# Strain in the fluoride and the CaO–CaF₂ conversion boundary

Dear colleague,

The HF boundary for converting an oxide into a fluoride contains a mechanical assumption: the fluoride is free of stress. If the new CaF₂ is held at an in-plane strain, its free energy rises and the boundary moves to a higher ratio $p_{\mathrm{HF}}^2/p_{\mathrm{H_2O}}$. The relative shift is quadratic in the strain to leading order, and it can be calculated without knowing the reaction free energy.

## Where the assumption enters

Write the reaction per mole of metal M of valence $z$:

$$\mathrm{MO}_{z/2}(s)+z\,\mathrm{HF}(g)\rightarrow \mathrm{MF}_z(s)+\tfrac z2\,\mathrm{H_2O}(g).$$

Let $\Delta G^\circ$ be its standard free energy at temperature $T$, with standard pressure $p^\circ$ for the gases and pure, stress-free solids. For ideal gases, and with $Q=p_{\mathrm{HF}}^2/p_{\mathrm{H_2O}}$,

$$\Delta G=\Delta G^\circ+RT\ln\frac{a_{\mathrm F}}{a_{\mathrm O}}+\frac{zRT}{2}\ln\frac{p^\circ}{Q}.$$

Here $a_{\mathrm F}$ and $a_{\mathrm O}$ are the activities of fluoride and oxide. Setting both to 1 and requiring $\Delta G<0$ gives the familiar condition

$$Q>Q_0=p^\circ\exp\!\left(\frac{2\Delta G^\circ}{zRT}\right).$$

The step $a_{\mathrm F}=1$ needs more than purity. Purity fixes the composition, while the standard state also fixes the mechanical state. A pure but strained fluoride has a molar free energy above the standard value, hence $a_{\mathrm F}>1$.

## The model that replaces it

Take a flat fluoride layer on a thick, stress-free oxide. As the layer thickens, every added part of it has the same equal biaxial in-plane strain $\varepsilon$, measured from the stress-free fluoride. The surface and interface free energies do not depend on thickness. The gas pressure is neglected in the mechanical balance and in the free energies of the solids, so the normal stress is zero.

One further mole of fluoride then costs the extra free energy $Vw$, where $V$ is its stress-free molar volume and $w$ the elastic free energy per stress-free volume. Thus $RT\ln a_{\mathrm F}=Vw$.

For a cubic crystal, with tensor strains $e_{ij}$ along the cube axes,

$$w=\tfrac12C_{11}(e_{11}^2+e_{22}^2+e_{33}^2)+C_{12}(e_{11}e_{22}+e_{22}e_{33}+e_{33}e_{11})+2C_{44}(e_{12}^2+e_{23}^2+e_{31}^2).$$

There is no linear term, because the strain is measured from the stress-free state.

**(001) layer.** The in-plane strains are $\varepsilon$ and the normal strain is $e_n$, so

$$w=(C_{11}+C_{12})\varepsilon^2+2C_{12}\varepsilon e_n+\tfrac12C_{11}e_n^2.$$

Zero normal stress means $\partial w/\partial e_n=0$, which gives $e_n=-2C_{12}\varepsilon/C_{11}$. Inserting this,

$$w=M\varepsilon^2,\qquad M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

**(111) layer.** Let the normal strain be $\varepsilon+\delta$. Along the cube axes each diagonal strain is $\varepsilon+\delta/3$ and each off-diagonal strain is $\delta/3$. With $B=C_{11}+2C_{12}$,

$$w=\tfrac32B\left(\varepsilon+\tfrac{\delta}{3}\right)^2+\tfrac23C_{44}\delta^2.$$

Setting $\partial w/\partial\delta=0$ gives $\delta=-3B\varepsilon/(B+4C_{44})$, and therefore

$$w=M\varepsilon^2,\qquad M_{111}=\frac{6C_{44}B}{B+4C_{44}}.$$

## The first correction

Put $RT\ln a_{\mathrm F}=VM\varepsilon^2$ into $\Delta G$ and keep $a_{\mathrm O}=1$. The boundary becomes

$$Q_\varepsilon=Q_0\exp\!\left(\frac{2VM\varepsilon^2}{zRT}\right),\qquad
\frac{Q_\varepsilon-Q_0}{Q_0}=\frac{2VM}{zRT}\,\varepsilon^2+O(\varepsilon^3).$$

The remainder begins at third order because anharmonic elasticity can add a cubic term to $w$. Within linear elasticity, tension and compression of equal size give the same shift, and both make conversion harder.

If you know the film stress $\sigma$ instead of the strain, use $dw=2\sigma\,d\varepsilon$, which holds because the normal stress is zero and the two in-plane stresses are equal. It gives $\sigma=M\varepsilon$, so the exponent is $2V\sigma^2/(zMRT)$.

## How large it is for CaF₂

For CaF₂, $z=2$ and the exponent is $VM\varepsilon^2/(RT)$. The fluorite cell holds four formula units, so $V=N_{\mathrm A}a^3/4$. The compiled values by Råsander (2015) are $a=$ 5.466 Å, $C_{11}=$ 164 GPa, $C_{12}=$ 44 GPa and $C_{44}=$ 34 GPa. Their temperature is not stated; the model uses them unchanged at 525 K. They give

- $V=$ 24.6 cm³/mol,
- $M_{001}=$ 184 GPa,
- $M_{111}=$ 132 GPa.

The strains in the first column are assumed, so the factors belong to this model layer.

| Assumed strain magnitude (%) | $Q_\varepsilon/Q_0$, (001) | $Q_\varepsilon/Q_0$, (111) |
|---|---|---|
| 0.5 | 1.03 | 1.02 |
| 1 | 1.11 | 1.08 |
| 2 | 1.52 | 1.35 |

The (111) layer has the smaller modulus, and so the smaller shift at equal strain.

Take the middle row and the (001) layer. The stress has magnitude 1.84 GPa, and the elastic term is 453 J/mol. At fixed water pressure the HF pressure at the boundary scales as $\sqrt{Q}$, so it must rise by 5.33 %. At fixed HF pressure the highest water pressure that still permits conversion falls by 9.86 %.

The strain that doubles $Q$ at the boundary follows from setting the exponent equal to $\ln2$:

$$|\varepsilon_2|=\sqrt{\frac{RT\ln 2}{VM}}.$$

It is 2.58 % for (001) and 3.05 % for (111), within linear elasticity.

At equal nonzero strain, the boundary lies higher for the (001) layer than for the (111) layer, and the gap widens as the strain grows. The curves show $Q_\varepsilon/Q_0$ for CaF₂ at 525 K, with the elastic constants and molar volume held fixed. Each meets the horizontal line at its doubling strain $|\varepsilon_2|$.

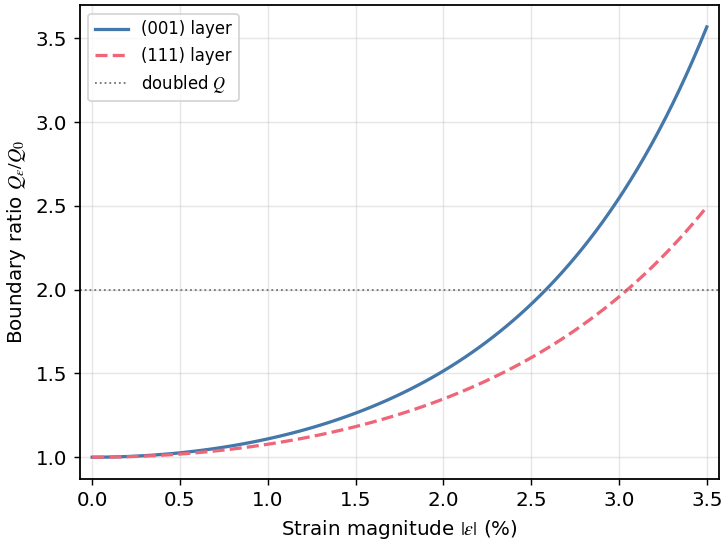

## What this means for your gas mixture

The standard free energy cancels from $Q_\varepsilon/Q_0$, but it is still needed to place $Q_0$. An error in $\Delta G^\circ$ enters the exponent exactly as $VM\varepsilon^2$ does. To resolve the strain shift by comparing a measured boundary with a calculated $Q_0$, you therefore need $\Delta G^\circ$ to better than the elastic term above. Comparing two layers of different strain at the same temperature removes that requirement:

$$\ln\frac{Q_{\varepsilon_a}}{Q_{\varepsilon_b}}=\frac{VM(\varepsilon_a^2-\varepsilon_b^2)}{RT}$$

for two CaF₂ layers of the same orientation.

For a mixture with $Q_0<Q<Q_\varepsilon$, the two mechanical states give opposite answers. Conversion to stress-free CaF₂ lowers the free energy, while thickening the strained layer raises it. In that interval the gas composition alone does not decide the direction of the reaction; the strain of the fluoride must be specified too.